Appendix: The incremental modulus of a Maxwell oxide, with a wrong attempt and its repair

Premises

Let s be a component of the deviatoric stress and ε the matching component of the deviatoric tensor strain (for shear, half the engineering strain). Strains are small, rotations are absent, and the shear modulus G and viscosity η are constant. Elastic and viscous strain rates add, r = dε/dt = (ds/dt)/(2G) + s/(2η), so

ds/dt + s/τ = 2Gr, with τ = η/G. (1)

The rate r is constant within each step Δt, giving the increment Δε = rΔt. Write x = Δt/τ > 0.

The example is a model of thermal SiO₂ at 1100 °C with steps of 60 s. Assume G = 30 GPa and η = 3 × 10¹² Pa·s at this temperature, so that τ = 100 s and x = 0.600. The oxide starts free of stress and is sheared at an imposed rate r = 10⁻⁵ s⁻¹.

The wrong attempt

Without straining, the old stress decays by exp(−x) over a step. The elastic element turns the strain increment into a stress 2GΔε. Adding the two gives

sₙ₊₁ = exp(−x)sₙ + 2GΔε. (2, wrong)

Setting sₙ₊₁ = sₙ yields the steady stress

s = 2GΔε/[1 − exp(−x)] = 2ηr·x/[1 − exp(−x)], (3, wrong)

or 79.8 MPa in the example.

The symptom

Setting ds/dt = 0 in (1) requires the steady stress 2ηr = 60 MPa, which contains neither G nor Δt. Result (3) depends on both. Halving the step lowers it to 69.4 MPa, and halving again to 64.6 MPa, although material and loading are unchanged.

The faulty line

Equation (2) relaxes the old stress but leaves the new contribution unrelaxed, as if the whole increment arrived at the end of the step. Stress generated at time t after the start of the step must decay by exp[−(Δt − t)/τ] before the step ends.

The mended derivation

Multiplying (1) by exp(t/τ) gives

d[s exp(t/τ)]/dt = 2Gr exp(t/τ).

Integrating from t = 0 to Δt and multiplying by exp(−x),

sₙ₊₁ = exp(−x)sₙ + 2Gr ∫ exp[−(Δt − t)/τ] dt
= exp(−x)sₙ + 2Grτ[1 − exp(−x)].

With r = Δε/Δt this becomes

sₙ₊₁ = exp(−x)sₙ + 2G_eff Δε,
G_eff = G(τ/Δt)[1 − exp(−Δt/τ)]. (4)

Under the premises, (4) is exact for any step length. Its fixed point is 2ηr, as required. For x → 0, G_eff tends to G, the elastic limit. For x → ∞, it approaches η/Δt, the viscous limit.

The size of the error

Updates (2) and (4) are linear and share the same decay factor. For zero initial stress, equal steps and the same prescribed strain increments, the wrong stress is therefore the correct one multiplied, at every step, by

G/G_eff = x/[1 − exp(−x)] = 1 + x/2 + O(x²). (5)

This factor exceeds 1 because 1 − exp(−x) < x.

In the model oxide G_eff = 22.6 GPa. The first step gives 36 MPa instead of 27.1 MPa, an overestimate of 33.0 % that persists into the steady state. By (5), reducing the error of (2) to 1 % would take steps of 1.99 s, whereas (4) reproduces the solution of (1) with the original 60 s steps.

The factor (5) makes the steady stress of the wrong update depend on the step length, as plotted here for τ = 100 s and r = 10⁻⁵ s⁻¹. The mended update (4) gives 2ηr = 60 MPa for every Δt, while (2) approaches this value only as Δt → 0. Its excess follows the first-order term x/2 for steps short compared with τ and outgrows it for longer ones.

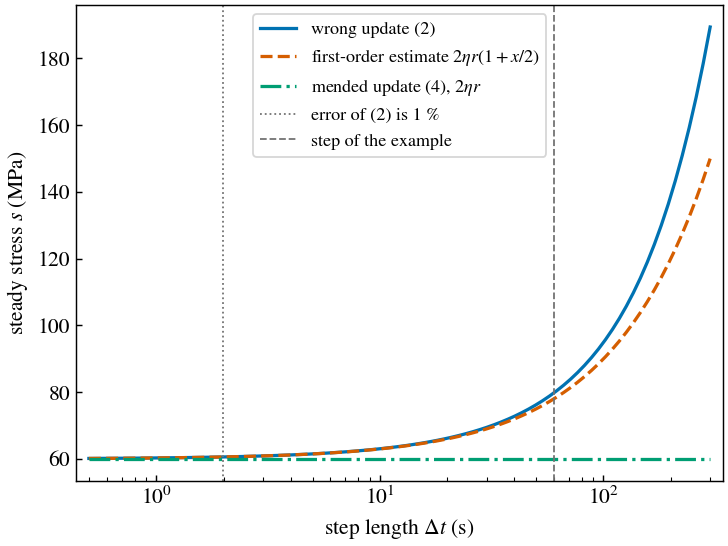

